Gain limit of a thermal throttling loop: a wrong attempt and its repair

The first attempt in these notes is wrong. It takes the governor's delay for the whole delay of the loop, leaves out the sensor filter and the actuator latency, and so accepts a gain at which the loop is unstable.

1. The model

Let θ be the deviation of the die temperature from its operating point and p the deviation of the dissipated power. The plant is a single thermal node with resistance R and time constant τ:

τ dθ/dt = −θ + R p.  (1)

The sensor reports the mean temperature over the preceding window of length T:

m(t) = (1/T) ∫₀ᵀ θ(t − u) du.  (2)

The operating-system governor requests a power change c proportional to this reading, with gain g and delay d_g. The actuator delivers it after a latency d_a:

c(t) = −g m(t − d_g),  (3)

p(t) = c(t − d_a).  (4)

I take time as continuous, all parameters as constant, and the power as free of limits and steps. The dimensionless loop gain is K = Rg ≥ 0. I call the loop stable when every mode exp(st) has Re s < 0.

The governor's delay is d_g = 100 ms. I assume τ = 2 s, R = 2 K/W, T = 80 ms and d_a = 20 ms. All numbers below belong to this model system.

2. The attempt (wrong)

The governor acts on a reading that is d_g old, so I write

p(t) = −g θ(t − d_g).  (A1, wrong)

Inserting this and θ = exp(st) into (1) gives

1 + sτ + K exp(−s d_g) = 0.  (A2, wrong)

At the edge of stability s = iω. Phase and modulus then require

ω d_g + arctan(ωτ) = π,  K = √(1 + ω²τ²).

The solution is ω = 16.0 rad/s, and the gain limit comes out as

K_w = 32.1.  (wrong)

I choose g = 12 W/K, so that K = 24. This is 75% of K_w, and I conclude, wrongly, that every disturbance decays.

3. The symptom

To check the design I put θ = exp(st) through (1) to (4), one element after another:

1 + sτ + K exp[−s(d_g + d_a)] [1 − exp(−sT)]/(sT) = 0.  (5)

At K = 24, Newton's method finds a pair of roots s = σ ± iω with σ = +0.615 s⁻¹ and ω = 10.5 rad/s. The real part is positive. The temperature oscillates with a period of 598 ms, and the amplitude is multiplied by 1.44 in each cycle, at a gain I had declared safe.

The period shows where to look. The real part of (A2) reads

1 + στ = −K exp(−σ d_g) cos(ω d_g).

For a mode that does not decay, σ ≥ 0, the left side is positive and the cosine must be negative. Hence ω d_g > π/2, and the period 2π/ω is shorter than 4d_g = 400 ms, whatever the values of τ and K.

The growing mode has a longer period than that. No correction to the thermal time constant or to the gain can make (A2) produce it. An equation of that form needs a delay of more than a quarter of the period, here more than 150 ms.

4. The faulty line

The fault is in (A1). Combining (2), (3) and (4) gives instead

p(t) = −(g/T) ∫₀ᵀ θ(t − d_g − d_a − u) du.

The power responds to temperatures whose ages run from d_g + d_a to d_g + d_a + T. Line (A1) silently sets T = 0 and d_a = 0. The delay that matters runs round the whole loop, from a change of temperature to the resulting change of power.

5. The mended derivation

The factor contributed by the sensor can be written as

[1 − exp(−sT)]/(sT) = exp(−sT/2) S(s),  S(s) = sinh(sT/2)/(sT/2).

Equation (5) becomes

1 + sτ + K exp(−sd) S(s) = 0,  (6)

with the total delay

d = d_g + T/2 + d_a.  (7)

I first represent the filter by its delay alone, S = 1, and restore S afterwards.

At K = 0 the single root is s = −1/τ. A root with Re s ≥ 0 obeys |1 + sτ| ≤ K, because |exp(−sd)| ≤ 1 there. As K rises, roots therefore cannot enter the right half-plane from infinity and must cross the imaginary axis. They cannot cross at s = 0, since 1 + K > 0. For s = iω with ω > 0, a root requires

ωd + arctan(ωτ) = (2n + 1)π,  K = √(1 + ω²τ²),  n = 0, 1, 2, …

The left side of the phase condition increases with ω, so each n has one solution. The required gain also increases with ω, so n = 0 is reached first.

For the direction of crossing, I solve (6) for K = −(1 + sτ) exp(sd) and differentiate:

(1/K) dK/ds = d + τ/(1 + sτ).

At s = iω the real part is d + τ/(1 + ω²τ²), which is positive. The real part of ds/dK is then positive too. Every crossing goes from left to right, and stability does not return at higher gain. A first-order plant with total delay d is thus stable for

0 ≤ K < K_c = √(1 + ω_c²τ²),  (8)

where ω_c is the positive root of

ω_c d + arctan(ω_c τ) = π.  (9)

For d ≪ τ, put y = ω_c d and ε = d/τ. Equation (9) becomes y = π/2 + arctan(ε/y), so y = π/2 + 2ε/π + O(ε²). Then K_c = √(1 + y²/ε²) gives

K_c = πτ/(2d) + 2/π + O(d/τ).  (10)

To leading order the limit is πτ/(2d), and the period at the limit is 4d.

Now I restore S. The product exp(−sd) S(s) is an average of pure delay factors, so its modulus is at most 1 for Re s ≥ 0, and roots must again enter across the axis. There S(iω) = sin(ωT/2)/(ωT/2) is real, and (6) reads

K S(iω) = −(1 + iωτ) exp(iωd).

For 0 < ω < ω_c the right side is not real, so there is no root. At ω_c it equals K_c, which gives a crossing at

K_f = K_c / S(iω_c).  (11)

In my setting S(iω_c) = 0.973. The function S(iω) falls until ωT/2 = π and has a magnitude of at most 1/π beyond that point, while |1 + iωτ| keeps rising. Crossings at higher frequencies therefore need higher gains, and the filtered loop is stable for 0 ≤ K < K_f. Since K_f > K_c, the limit (8) with the delay (7) is on the safe side for this filter.

6. The size of the error

The sensor adds 40 ms and the actuator 20 ms to the governor's 100 ms, making d = 160 ms. The three calculations give:

Attempt (wrong): gain limit 32.1, period at the limit 392 ms.

Total delay, (8) and (9): gain limit 20.3, period at the limit 621 ms.

Total delay and filter amplitude, (11): gain limit 20.8, period at the limit 621 ms.

The leading term of (10) is 19.6, and adding 2/π brings it to 20.3.

The attempt overstates K_c by 58% and K_f by 54%. By (10), the ratio K_w/K_c is d/d_g = 1.60 to leading order, independent of τ; its full value is 1.58. My chosen gain, which seemed to lie 25% below the limit, lies 15% above K_f.

I can also express the error as a delay. Solving (8) and (9) for d at a fixed K > 1 gives

d_max = [π − arctan √(K² − 1)] τ/√(K² − 1).

For K = 24 this is 134 ms. It leaves 34.5 ms beyond the governor's own delay, and I had omitted 60 ms.

To keep the margin I intended, I take the same fraction of K_c that I had taken of K_w. The mended design has K = 15.2, or g = 7.59 W/K, and is stable by (8) and (11).

How much gain does the loop tolerate at a given governor delay? With τ = 2 s, T = 80 ms and d_a = 20 ms held fixed, the plot of the three limits against d_g shows K_c and K_f close together and the wrong limit K_w well above both, the more so the faster the governor. At d_g = 100 ms my first choice, K = 24, falls in the gap between K_f and K_w, where the attempt accepts an unstable loop, while the mended K = 15.2 lies below all three curves.

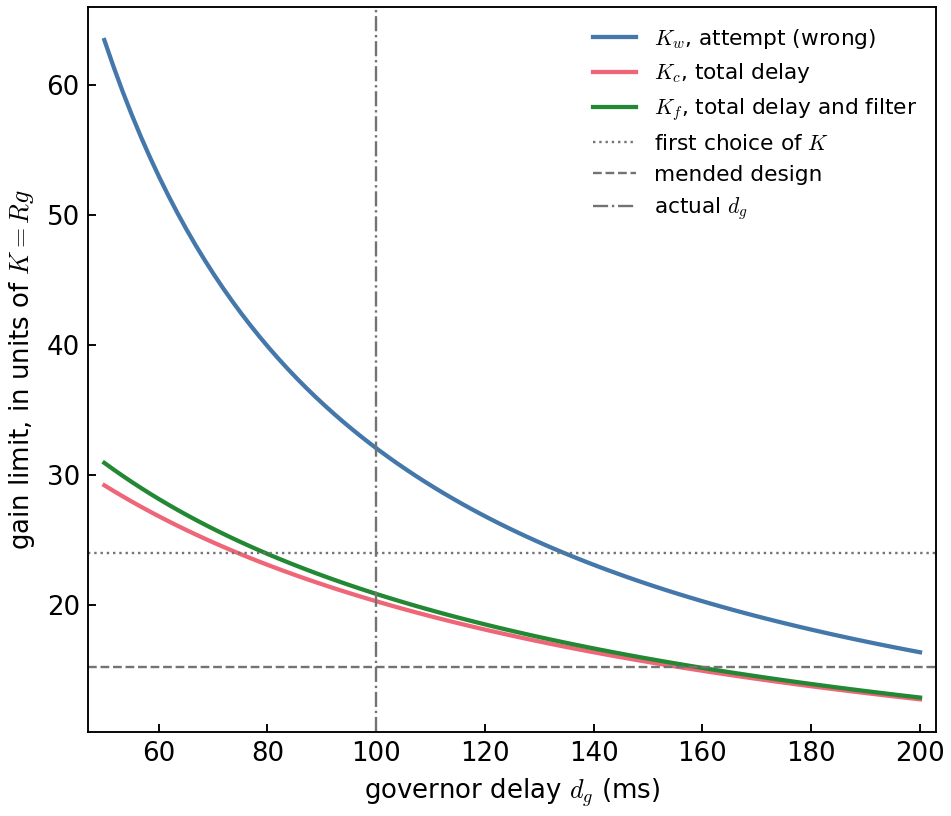

